# Accidental coincidences in a macropixel: response to gate, rate, threshold and cross-talk

## Setting

Two arrays of avalanche diodes, A and B, view the two ends of one scintillating fibre. Each has $n$ diodes, and all $N=2n$ are pooled into one macropixel. Every avalanche opens a logic pulse, the gate, of width $w=$ 5 ns.

Let $m(t)$ be the number of pulses present. The output is high while $m\ge k$, and each rising edge counts as one trigger. The threshold is $k=2$. Two pulses overlap when their starts differ by less than $w$ in either order, so the window in time difference has full width $2w$.

The arrays are a model system, with an assumed $n=$ 64 and an assumed dark rate $r=$ 2000 s$^{-1}$ per diode at $T_0=$ 300 K. With no flash in the fibre, every trigger is accidental.

## Question

Make each change separately. Predict the sign and size of its effect on the accidental rate, first by reasoning, then by calculation. Give the factor $\Phi$, new rate over old rate.

- **(a)** The gate is halved.
- **(b)** The arrays are cooled to $T_1=$ 280 K. Assume $r\propto e^{-E_a/k_BT}$, with an assumed activation energy $E_a=$ 0.6 eV; $k_B$ is Boltzmann's constant.
- **(c)** Each diode is divided into four independent diodes of rate $r/4$.
- **(d)** The threshold is raised to $k=3$.
- **(e)** The output is high when each array has at least one pulse present.
- **(f)** One diode turns hot and fires at $h$ times the rate of the others, with $h=$ 100.
- **(g)** Cross-talk appears. With an assumed probability $\varepsilon=$ 0.02, a dark avalanche fires one other diode of the same array at the same instant. That partner fires no further diode.
- **(h)** Change (a) is repeated under steady stray light that raises the rate per diode to $r_L=$ 5 × 10⁶ s$^{-1}$. Compare with the lit macropixel at the full gate.

## The rate of overlaps

Premises:

1. The avalanches of each diode form a stationary sequence of mean recorded rate $r$.
2. Each diode has a dead time longer than $w$ and independent of $w$. Its own pulses therefore do not overlap, and $r$ does not depend on $w$.
3. Different diodes are statistically independent.

An interval of length $w$ holds zero or one avalanche of a given diode, and the mean number is $rw$. The diode's pulse is therefore present with probability $p=rw$ and absent with probability $q=1-p$.

By premises 1 and 3, simultaneous starts have probability zero, so $m$ rises in steps of one. A trigger is a step from $k-1$ to $k$: one diode fires while $k-1$ of the other $N-1$ are on and the rest are off. Avalanches occur at the total rate $Nr$, so

$$R_k=Nr\binom{N-1}{k-1}p^{k-1}q^{N-k}=k\binom{N}{k}r^kw^{k-1}q^{N-k}.\tag{1}$$

For $Nrw\ll1$ this becomes

$$R_k^{(0)}=k\binom{N}{k}r^kw^{k-1}.\tag{2}$$

Bernoulli's inequality gives $1-(N-k)p\le q^{N-k}\le1$. So (2) exceeds (1) by at most the fraction $(N-k)rw$ of its own value.

**Check by the duty fraction.** The output is high for the fraction of time

$$D_k=\sum_{j=k}^{N}\binom{N}{j}p^jq^{N-j}.$$

Lengthen every pulse by $dw$. Each high interval ends with the end of a pulse, so it grows by $dw$, and there are $R_k$ such intervals per unit time. Hence

$$R_k=\frac{\partial D_k}{\partial w}\quad\text{at fixed } r.\tag{3}$$

The differentiated sum telescopes and leaves (1).

**Cost of one more level.** From (1),

$$\frac{R_{k+1}}{R_k}=\frac{N-k}{k}\,\frac{p}{q}.\tag{4}$$

For $k\ll N$ and $p\ll1$, each added level multiplies the background by about $Nrw/k$. The divisor $k$ comes from the length of the overlap: as $p\to0$, a high interval lasts on average $D_k/R_k\to w/k$, and the next avalanche has to fall within it.

**Logarithmic responses.** Also from (1),

$$\frac{\partial\ln R_k}{\partial\ln r}=k-\frac{(N-k)p}{q},\qquad \frac{\partial\ln R_k}{\partial\ln w}=k-1-\frac{(N-k)p}{q}.\tag{5}$$

At low occupancy the exponents are $k$ for the rate and $k-1$ for the gate.

**Baseline.** For $k=2$,

$$R_2=N(N-1)\,r^2w\,q^{N-2}.\tag{6}$$

Here $N=$ 128, the total avalanche rate is $Nr=$ 2.56 × 10⁵ s$^{-1}$, and the mean number of pulses present is $Np=$ 0.00128. Equation (2) gives 325.1 s$^{-1}$ and equation (6) gives 324.7 s$^{-1}$.

## Predictions by reasoning

At low occupancy, read (2) as $N(N-1)/2$ pairs of diodes, each contributing $2r^2w$.

**(a) Down.** The first pulse arrives as often as before, but leaves half the time for the second. Expect $\Phi\approx1/2$.

**(b) Down, by the square of the change in $r$.** Both members of a pair become rarer, so the accidental rate has activation energy $2E_a$. Its logarithmic slope at $T_0$ is $2E_a/k_BT_0^2=$ 0.155 K$^{-1}$. With $\Delta T=T_0-T_1$, expect $\Phi\approx\exp(-2E_a\Delta T/k_BT_0^2)$.

**(c) Slightly up.** The total rate is unchanged. A diode cannot pair with itself, which removes the fraction $1/N$ of the combinations. After division that fraction is $1/(4N)$. Expect $\Phi\approx1+3/(4N)$.

**(d) Strongly down.** The delay between two overlapping pulses is uniform between $0$ and $w$, so their overlap lasts $w/2$ on average. A third avalanche falls within it with probability about $Nrw/2$. Expect $\Phi\approx Np/2$.

**(e) Down.** About half of all pairs lie within one array, and these no longer count. Expect $\Phi\approx1/2$.

**(f) Up, linearly in $h$.** The hot diode pairs with about $N$ others and not with itself. It adds about $2(hr)(Nr)w$ to a rate of about $N^2r^2w$. Expect $\Phi\approx1+2h/N$.

**(g) Up.** One dark avalanche can now supply both pulses. It finds a chance companion with probability about $Np$ and makes its own with probability $\varepsilon$. Expect $\Phi\approx1+\varepsilon/(Np)$.

**(h) Up, opposite to (a).** The mean number of pulses is now $x=Nr_Lw=$ 3.20, above the threshold. A trigger needs an avalanche that finds a single pulse present, and a shorter gate makes that state more likely. In the Poisson limit of the binomial distribution, its probability is $xe^{-x}$. Halving $x$ gives $\Phi\approx\tfrac12e^{x/2}$.

## Calculation

### (a) Gate

Replace $w$ by $w/2$ and $p$ by $p/2$ in (6):

$$\Phi_a=\frac12\left(\frac{1-p/2}{1-p}\right)^{N-2}.\tag{7}$$

The signal responds as well. Take a flash that fires one diode in each array and meets no dark pulse. Let the two firing times be independent, each with density $e^{-t/\tau}/\tau$ for $t>0$, with an assumed decay time $\tau=$ 3 ns. The two pulses overlap with probability

$$\eta(w)=2\int_0^\infty dt_1\int_{t_1}^{t_1+w}dt_2\,\frac{e^{-(t_1+t_2)/\tau}}{\tau^2}=1-e^{-w/\tau}.$$

Halving the gate lowers $\eta$ from 0.811 to 0.565. The ratio is $1/(1+e^{-w/2\tau})=$ 0.697, larger than $\Phi_a$. The ratio of true to accidental triggers thus improves, by a factor 1.39.

### (b) Temperature

The rate per diode is multiplied by

$$b=\exp\left[-\frac{E_a}{k_B}\left(\frac1{T_1}-\frac1{T_0}\right)\right],$$

which is 0.191. Then (6) gives

$$\Phi_b=b^2\left(\frac{1-bp}{1-p}\right)^{N-2}.$$

The fall is steeper than the estimate, because $1/T_1-1/T_0=\Delta T/(T_0T_1)$ exceeds $\Delta T/T_0^2$.

### (c) Finer division

Replace $N$ by $4N$ and $r$ by $r/4$ in (6):

$$\Phi_c=\frac{4N-1}{4(N-1)}\,\frac{(1-p/4)^{4N-2}}{(1-p)^{N-2}}.$$

In terms of the total rate $S=Nr$, equation (2) reads $R_2^{(0)}=S^2w(1-1/N)$. At fixed $S$, further division raises this toward the limit $S^2w$.

### (d) Threshold

Put $k=2$ in (4):

$$\Phi_d=\frac{(N-2)\,p}{2q}.$$

A further step, from $k=3$ to $k=4$, multiplies the rate by $(N-3)p/(3q)=$ 4.17 × 10⁻⁴. Already at $k=3$, the two-diode flash of (a) gives no trigger.

### (e) One pulse in each array

An array has at least one pulse present with probability $1-q^n$. A trigger occurs when a diode fires while the other $n-1$ diodes of its array are off and the opposite array is on. Either array can be the later one:

$$R_{AB}=2nr\,q^{n-1}(1-q^n).\tag{8}$$

The argument of (3), applied to the duty fraction $(1-q^n)^2$, gives the same expression. For $Np\ll1$,

$$R_{AB}\approx2n^2r^2w,\qquad \Phi_e=\frac{R_{AB}}{R_2}\approx\frac{n}{2n-1}.$$

The last fraction is the share of pairs that span both arrays, $n^2$ out of $n(2n-1)$.

### (f) Hot diode

For unequal rates $r_i$, the counting that led to (1) gives

$$R_2=2w\sum_{i<j}r_ir_j\prod_{l\ne i,j}(1-r_lw).$$

There are $N-1$ pairs that contain the hot diode and $(N-1)(N-2)/2$ that do not. For the latter, the hot diode must be off, with probability $1-hp$. Dividing by (6),

$$\Phi_f=\frac{2h}{N}+\frac{N-2}{N}\,\frac{1-hp}{1-p}.$$

For $hp\ll1$ this is $1+2(h-1)/N$. The total avalanche rate grows by a factor 1.77. Its square, 3.15, exceeds $\Phi_f$, because squaring counts pairs of the hot diode with itself.

### (g) Cross-talk

Premise 3 is dropped, so the triggers are counted afresh. Let $r$ be the recorded rate of primary avalanches. Keep terms linear in $\varepsilon$ or in $Np$, and drop those of order $\varepsilon Np$ and $(Np)^2$.

A primary triggers in one of two ways. It finds no pulse and makes a partner, with probability $\varepsilon$, or it finds one pulse present, with probability $(N-1)p$. Hence

$$R_2^{\mathrm{xt}}\approx Nr\,[\varepsilon+(N-1)p],\qquad \Phi_g\approx1+\frac{\varepsilon}{(N-1)p}.\tag{9}$$

The two terms are equal at $\varepsilon=(N-1)p=$ 0.00127. The assumed $\varepsilon$ is more than ten times this value, so the background is now dominated by a term linear in $r$ and independent of $w$.

Cross-talk changes the answers to (b) and (e) as follows:

- Cooling as in (b), at fixed $\varepsilon$, multiplies (9) by $b\,[\varepsilon+(N-1)bp]/[\varepsilon+(N-1)p]=$ 0.181, in place of 0.0364.
- The rule of (e) gains more. A partner starts and ends with its primary, in the same array, so it does not lengthen the time for which that array is on. To lowest order the rate stays $2n^2r^2w$. This is lower than (9) by a factor 33.2, against 1.98 without cross-talk.

### (h) Gate under stray light

The condition $Nrw\ll1$ no longer holds, but the three premises do. Equation (7) therefore applies, with $p_L=r_Lw=$ 0.0250 in place of $p$.

By (5), the response of $R_2$ to the gate changes sign where $(N-2)p=1-p$, that is, at

$$p_*=\frac1{N-1}.$$

Here $p_*=$ 0.00787. Both $p_L$ and $p_L/2$ lie above it, so the rate rises throughout the shortening of the gate. It goes from 8.37 × 10⁷ s$^{-1}$ to 2.08 × 10⁸ s$^{-1}$.

The duty fraction $D_2=1-q^N-Npq^{N-1}$, taken at $p_L$ and then at $p_L/2$, falls from 0.832 to 0.476. This sign follows from (3), since $\partial D_2/\partial w=R_2>0$. The output is high for less of the time, in more numerous and shorter intervals.

The full gate, $w=$ 5 ns, is compared with the halved gate in the plot of $R_2$ against the rate per diode, at fixed $N=$ 128 and $k=2$. At low $r$ the full-gate curve follows the $r^2$ law (2) and the shorter gate gives half the rate, as in (a); at high $r$ both curves pass through a maximum, the full-gate curve first. They cross where $Nrw\approx2\ln2$, at $r\approx$ 2.2 × 10⁶ s$^{-1}$, and beyond this point, as at $r_L$, halving the gate raises the accidental rate.

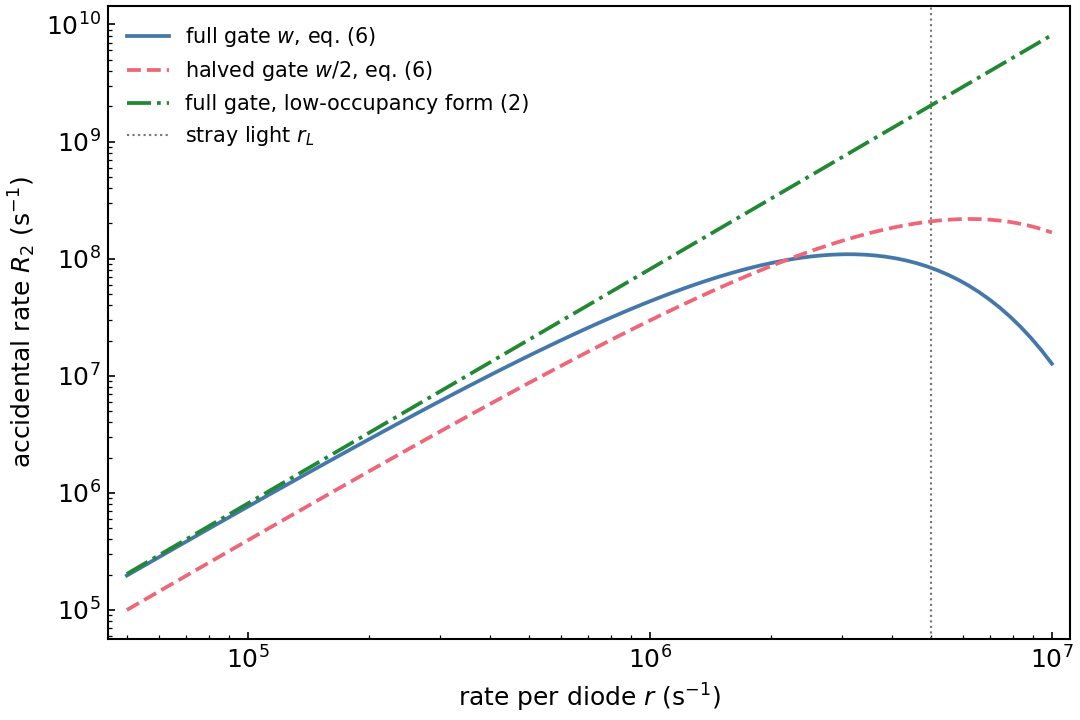

## Results for the model

| Change | $\Phi$ by reasoning | $\Phi$ by calculation | New rate (s$^{-1}$) |
|---|---|---|---|
| (a) gate halved | 1/2 | 0.5003 | 162 |
| (b) cooled | 0.0453 | 0.0364 | 11.8 |
| (c) diodes divided in four | 1.006 | 1.006 | 327 |
| (d) $k=3$ | 6.40 × 10⁻⁴ | 6.30 × 10⁻⁴ | 0.205 |
| (e) one pulse in each array | 1/2 | 0.504 | 164 |
| (f) one hot diode | 2.56 | 2.55 | 827 |
| (g) cross-talk | 16.6 | 16.7 | 5450 |
| (h) gate halved, stray light | 2.48 | 2.49 | 2.08 × 10⁸ |

Every predicted sign is confirmed. Apart from (b), where $1/T$ was linearised, the largest relative deviation of an estimate from the calculated factor is 1.6 %. Among these changes, raising the threshold gives the largest suppression, because it brings in one more power of the small occupancy $Nrw$.